# The single-layer assumption in the scale length of a double gate with a thick insulator

## Statement

**Premises and conventions.** A semiconductor sheet of thickness $t_s=2a$ and relative permittivity $\varepsilon_s$ lies between two identical insulators and two gates. The coordinate $x$ runs along the channel and $y$ is measured from the mid-plane, with the gates at $y=\pm d$. The structure is uniform in the third direction. The gates are ideal conductors, the layers are planar, linear and isotropic, and the sheet holds no mobile charge (the subthreshold limit).

The difference $\psi$ between the potential and its long-channel form then obeys $\nabla\cdot(\varepsilon\nabla\psi)=0$ and vanishes on the gates. It is a sum of modes $f(y)e^{\pm kx}$. The scale length is $\lambda=1/k$ for the smallest $k$, so the slowest mode decays as $e^{-x/\lambda}$. A scale length defined through $e^{-\pi x/\lambda}$ is $\pi$ times larger.

The equivalent oxide thickness $t_{\rm eq}$ is defined with a reference permittivity $\varepsilon_{\rm ref}$ by

$$s\equiv\frac{t_{\rm eq}}{\varepsilon_{\rm ref}}=\int_a^d\frac{dy}{\varepsilon(y)} .$$

Holding $t_{\rm eq}$ fixed holds the insulator capacitance per area, $\varepsilon_0/s$, fixed.

**Single-layer result.** Let each insulator be one uniform layer of permittivity $\varepsilon_i$ and thickness $t_i=\varepsilon_i s$. Its scale length $\lambda_0$ is the solution of

$$\tan\alpha\,\tan\beta=\frac{\varepsilon_i}{\varepsilon_s},\qquad \alpha=\frac{t_s}{2\lambda_0},\quad \beta=\frac{t_i}{\lambda_0}, \tag{1}$$

with both angles between $0$ and $\pi/2$. At fixed $t_{\rm eq}$, $\lambda_0$ rises strictly with $\varepsilon_i$; this is the penalty of a physically thick insulator. The length $\lambda_0$ exceeds both $2t_i/\pi$ and $t_s/\pi$. It is below $(t_s+2t_i)/\pi$ when $\varepsilon_i>\varepsilon_s$ and above it when $\varepsilon_i<\varepsilon_s$.

**The assumption and its first correction.** The assumption examined here is that the insulator is a single uniform layer. To drop it, place next to the sheet an interfacial layer of permittivity $\varepsilon_1<\varepsilon_i$ that takes a fraction $\eta$ of the equivalent thickness, and thin the outer layer so that $t_{\rm eq}$ is unchanged. The two thicknesses are

$$t_1=\eta\,\varepsilon_1 s,\qquad t_2=(1-\eta)\,\varepsilon_i s .$$

The scale length becomes

$$\lambda(\eta)=\lambda_0\left[1-C\eta+O(\eta^2)\right],\qquad 
C=\left(1-\frac{\varepsilon_1^2}{\varepsilon_i^2}\right)\frac{\beta\tan\beta}{D}, \tag{2}$$

where $\alpha$ and $\beta$ keep their single-layer values and

$$D=\frac{2\alpha}{\sin2\alpha}+\frac{2\beta}{\sin2\beta}.$$

Since $C>0$, the interfacial layer shortens the scale length. Equation (1) therefore overstates the penalty of a two-layer stack with the same $t_{\rm eq}$.

**Size.** Take a silicon sheet with $t_s$ = 5 nm and $\varepsilon_s$ = 11.7 (compiled value at 300 K, Ioffe Institute), and $t_{\rm eq}$ = 0.8 nm defined with $\varepsilon_{\rm ref}$ = 3.9. A model insulator with an assumed $\varepsilon_i$ = 20 stands in for HfO₂. The interfacial layer has an assumed permittivity $\varepsilon_1$ = 3.9 and an assumed thickness $t_1$ = 0.2 nm. All results below belong to this model stack.

The single-layer scale length is 3.65 nm. The first correction lowers it by 13.2 %, to 3.17 nm. The full two-layer equation lowers it by 11.4 %, to 3.23 nm.

## Proof of the single-layer result

Inserting a mode into the equation for $\psi$ gives

$$(\varepsilon f')'+k^2\varepsilon f=0,\qquad f(\pm d)=0, \tag{3}$$

with $f$ and $\varepsilon f'$ continuous at each interface. This is a Sturm–Liouville problem with positive coefficients. Its lowest eigenfunction has no zero between the gates, so it is even and can be taken positive, with $f(0)=1$ and $f'(0)=0$. By (3), $\varepsilon f'$ falls from zero as $y$ increases, and hence $f'<0$ for $0<y\le d$.

Within any uniform layer $f$ is a sinusoid of wavenumber $k$. A sinusoid stays positive and falling over at most a quarter period. The phase $kt$ gained across the half sheet, or across any one insulating layer, is therefore less than $\pi/2$. This holds for any number of layers.

For a single layer the solution is $f=\cos ky$ in the sheet and

$$f=\cos\alpha\;\frac{\sin k(d-y)}{\sin\beta} \tag{4}$$

in the insulator. Continuity of $\varepsilon f'$ at $y=a$ requires $\varepsilon_s\tan\alpha=\varepsilon_i\cot\beta$, which is (1). The phase limits $\alpha<\pi/2$ and $\beta<\pi/2$ are the bounds $\lambda_0>t_s/\pi$ and $\lambda_0>2t_i/\pi$.

For the comparison with the total thickness, write (1) as

$$\frac{\varepsilon_i}{\varepsilon_s}-1=-\frac{\cos(\alpha+\beta)}{\cos\alpha\cos\beta}.$$

If $\varepsilon_i>\varepsilon_s$, the sum $\alpha+\beta=(t_s+2t_i)/(2\lambda_0)$ exceeds $\pi/2$, so $\lambda_0<(t_s+2t_i)/\pi$. If $\varepsilon_i<\varepsilon_s$, both inequalities reverse. The rise of $\lambda_0$ with $\varepsilon_i$ follows from the comparison identity of the next section.

## Where the assumption enters

The assumption enters at (4), where one sine spans the whole insulator. Its role is isolated by the coordinate

$$u=\int_0^y\frac{dy'}{\varepsilon(y')},$$

in which the gate lies at $U=a/\varepsilon_s+s$. All stacks with the same $t_{\rm eq}$ occupy the same interval of $u$, of length $s$. Since $df/du=\varepsilon f'$, equation (3) becomes

$$\frac{d^2f}{du^2}+k^2\varepsilon(u)^2f=0,\qquad \frac{df}{du}(0)=0,\quad f(U)=0, \tag{5}$$

with $f$ and $df/du$ continuous. At fixed $t_{\rm eq}$, the make-up of the stack acts through the weight $\varepsilon(u)^2$ and nothing else. The single-layer assumption sets this weight to $\varepsilon_i^2$ all the way from the sheet to the gate.

Consider two profiles $\varepsilon(u)$ and $\tilde\varepsilon(u)$ with lowest modes $f$ and $\tilde f$. Multiply the equation of each by the mode of the other, subtract, and integrate from $0$ to $U$. The boundary terms vanish, leaving $k^2\int\varepsilon^2f\tilde f\,du=\tilde k^2\int\tilde\varepsilon^2f\tilde f\,du$, or

$$\frac{\tilde\lambda^2}{\lambda^2}-1=\frac{\int_0^U(\tilde\varepsilon^2-\varepsilon^2)\,f\tilde f\,du}{\int_0^U\varepsilon^2 f\tilde f\,du}. \tag{6}$$

Both modes are positive. Raising the permittivity over any part of the interval therefore raises the scale length. Raising it over the whole insulator proves that $\lambda_0$ rises strictly with $\varepsilon_i$, which completes the single-layer result.

The same identity shows that $\lambda(\eta)$ falls strictly as $\eta$ grows, because a wider part of the interval carries the smaller weight $\varepsilon_1^2$. With $\lambda_1$ the scale length of a single layer of permittivity $\varepsilon_1$ at the same $t_{\rm eq}$,

$$\lambda_1<\lambda(\eta)<\lambda_0\qquad(0<\eta<1). \tag{7}$$

## Derivation of the first correction

In (6), let $\varepsilon$ be the single layer and $\tilde\varepsilon$ the two-layer stack. They differ on a strip of width $\eta s$ next to the sheet, where $f=\cos\alpha+O(\eta)$. A bounded change of the weight on such a strip changes the solution of (5) by $O(\eta)$, so $\tilde f$ may be replaced by $f$ at first order. The numerator is then

$$-(\varepsilon_i^2-\varepsilon_1^2)\,\eta s\cos^2\alpha .$$

The denominator becomes $N=\int_0^d\varepsilon f^2dy$. With (4) and $k=1/\lambda_0$,

$$N=\frac{\cos^2\alpha}{2k}\left[\varepsilon_s\left(\frac{\alpha}{\cos^2\alpha}+\tan\alpha\right)+\varepsilon_i\left(\frac{\beta}{\sin^2\beta}-\cot\beta\right)\right].$$

The terms $\varepsilon_s\tan\alpha$ and $-\varepsilon_i\cot\beta$ cancel by (1). Taking the factor $\varepsilon_s\tan\alpha=\varepsilon_i\cot\beta$ out of the other two gives

$$N=\frac{\varepsilon_i\cos^2\alpha\,\cot\beta}{2k}\,D .$$

The left side of (6) is $2\,\delta\lambda/\lambda_0$ at first order, where $\delta\lambda=\lambda(\eta)-\lambda_0$. Using $k\varepsilon_i s=\beta$,

$$\frac{\delta\lambda}{\lambda_0}=-\eta\left(1-\frac{\varepsilon_1^2}{\varepsilon_i^2}\right)\frac{\beta\tan\beta}{D},$$

which is (2).

**Dependence on position.** The numerator of (6) weights the strip by $f^2$, which falls to zero at the gate. Let $v=U-u$ be the distance from the gate in the new coordinate. Near the gate, (4) gives $f\simeq\beta v\cos\alpha/(s\sin\beta)$. If the same low-permittivity layer is placed against the gate, integration over $0<v<\eta s$ gives, at leading order,

$$\frac{\delta\lambda}{\lambda_0}=-\frac{C\beta^2}{3\sin^2\beta}\,\eta^3 . \tag{8}$$

The correction is thus of first order for a layer at the sheet and of third order for a layer at the gate.

## The two-layer equation

The remainder in (2) can be measured against the eigenvalue condition of the two-layer stack. Across a uniform layer of permittivity $\varepsilon$ and thickness $t$, the column $(f,\ \varepsilon f'/k)$ is multiplied by

$$\begin{pmatrix}\cos kt&\varepsilon^{-1}\sin kt\\-\varepsilon\sin kt&\cos kt\end{pmatrix}.$$

Start from $(\cos ka,\ -\varepsilon_s\sin ka)$ at the surface of the sheet, cross both layers, and set $f=0$ at the gate. Division by the three cosines gives

$$G\equiv\varepsilon_s\tan ka\left(\frac{\tan kt_1}{\varepsilon_1}+\frac{\tan kt_2}{\varepsilon_i}\right)+\frac{\varepsilon_1}{\varepsilon_i}\tan kt_1\tan kt_2=1 . \tag{9}$$

While all three phases lie below $\pi/2$, $G$ rises with $k$ from zero to infinity. There is one root in that range, and it is $1/\lambda(\eta)$. For the reversed stack, the factor $\varepsilon_1/\varepsilon_i$ in the last term becomes $\varepsilon_i/\varepsilon_1$.

At $\eta=0$ and $k=1/\lambda_0$, the derivatives of $G$ are

$$\frac{\partial G}{\partial\eta}=-\left(1-\frac{\varepsilon_1^2}{\varepsilon_i^2}\right)\beta\tan\beta,\qquad k\frac{\partial G}{\partial k}=D .$$

Their ratio reproduces $C$. Since $D>0$, the implicit function theorem makes $\lambda$ analytic in $\eta$ near zero, which establishes the order of the remainder in (2).

**What remains of the single-layer result.** At fixed $t_{\rm eq}$, $\varepsilon_1$ and $\eta<1$, the scale length still rises strictly with $\varepsilon_i$, by (6). The phase limits still give $\lambda>t_s/\pi$ and $\lambda>2t_2/\pi$. The comparison with the total thickness does not carry over when $\varepsilon_1<\varepsilon_s<\varepsilon_i$. By the single-layer result, $\lambda$ lies below $[t_s+2(t_1+t_2)]/\pi$ at $\eta=0$ and above it at $\eta=1$, so the inequality reverses in between.

**The remaining penalty.** Define the penalty as $P(\eta)=\lambda(\eta)-\lambda_1$. Apply (6) with the single layer of permittivity $\varepsilon_1$ as the first profile, so that the two profiles differ on $0<v<(1-\eta)s$. Let $s\to0$ at fixed $t_s$ and fixed permittivities. Both modes then become linear in $v$ across the stack, and their slopes and the denominator of (6) tend to limits independent of $\eta$. The numerator is proportional to $\int v^2dv$ over the strip, so

$$\frac{P(\eta)}{P(0)}\to(1-\eta)^3\qquad(s\to0). \tag{10}$$

## Size in the model stack

The single layer is $t_i$ = 4.10 nm thick. Equation (1) gives $\alpha$ = 0.685, $\beta$ = 1.12 and $\lambda_0$ = 3.65 nm. This lies above $t_s/\pi$ = 1.59 nm and $2t_i/\pi$ = 2.61 nm, and below $(t_s+2t_i)/\pi$ = 4.20 nm. A single layer of permittivity $\varepsilon_1$ gives $\lambda_1$ = 2.89 nm, so the single-layer penalty is $P(0)$ = 0.758 nm.

With $D$ = 4.29, the coefficient in (2) is $C$ = 0.528. At small $t_1$ the scale length falls by 2.41 nm per nanometre of interfacial layer. The table compares (2) with (9) for four assumed interfacial thicknesses.

| $t_1$ (nm) | $\eta$ | $t_1+t_2$ (nm) | $\lambda$ from (2) (nm) | $\lambda$ from (9) (nm) | $P(\eta)/P(0)$ | $(1-\eta)^3$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.125 | 3.69 | 3.41 | 3.42 | 0.702 | 0.670 |
| 0.2 | 0.250 | 3.28 | 3.17 | 3.23 | 0.452 | 0.422 |
| 0.3 | 0.375 | 2.86 | 2.93 | 3.09 | 0.260 | 0.244 |
| 0.4 | 0.500 | 2.45 | 2.69 | 2.99 | 0.130 | 0.125 |

In every row the first correction overstates the reduction. The linear formula reaches the lower limit in (7) at $\eta=(1-\lambda_1/\lambda_0)/C$ = 0.394, that is at $t_1$ = 0.315 nm. Beyond this point it violates (7), as the last row shows, and (9) is needed. The remaining fraction of the penalty agrees with the cubic law (10) to within a tenth of its value in all four rows.

For $t_1$ = 0.2 nm, the first correction is a shortening by 0.481 nm, and the higher orders together give back 0.066 nm. The penalty falls from 0.758 nm to 0.342 nm. An interfacial layer that takes a quarter of the equivalent thickness thus removes more than half of the penalty. The channel length over which the slowest mode decays by a prescribed factor is proportional to $\lambda$, and it shortens by 11.4 %.

With the same two layers in reverse order, the scale length is 3.63 nm. This is 0.41 % below $\lambda_0$, and the leading term (8) gives 0.43 %. The two orders have the same equivalent thickness and the same physical thickness, yet their scale lengths differ by 0.40 nm. Once the insulator has more than one layer, these two thicknesses no longer fix the penalty: by (6), high permittivity costs most where the mode is largest, next to the sheet.

A wide gap opens between the curves of $\lambda$ against $t_1$ for the two orders, although both run from $\lambda_0$ to $\lambda_1$: the scale length falls at once when the low-permittivity layer is at the sheet, and at first hardly moves when it is at the gate. The plot holds $t_s$ = 5 nm, $t_{\rm eq}$ = 0.8 nm and the permittivities of the model stack fixed, so this layer fills the whole insulator at $t_1$ = 0.8 nm. The leading terms (2) and (8) follow their full curves at small $t_1$, but both eventually drop below the limit $\lambda_1$.

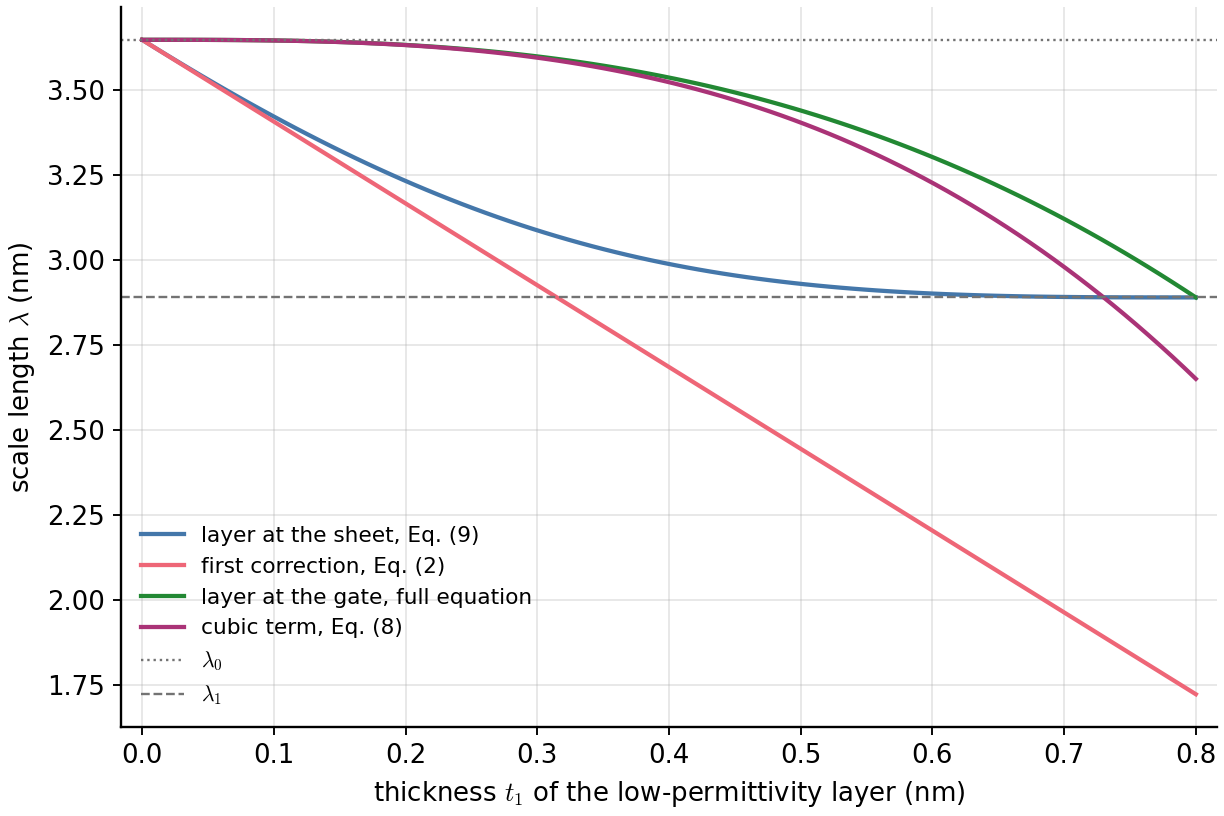

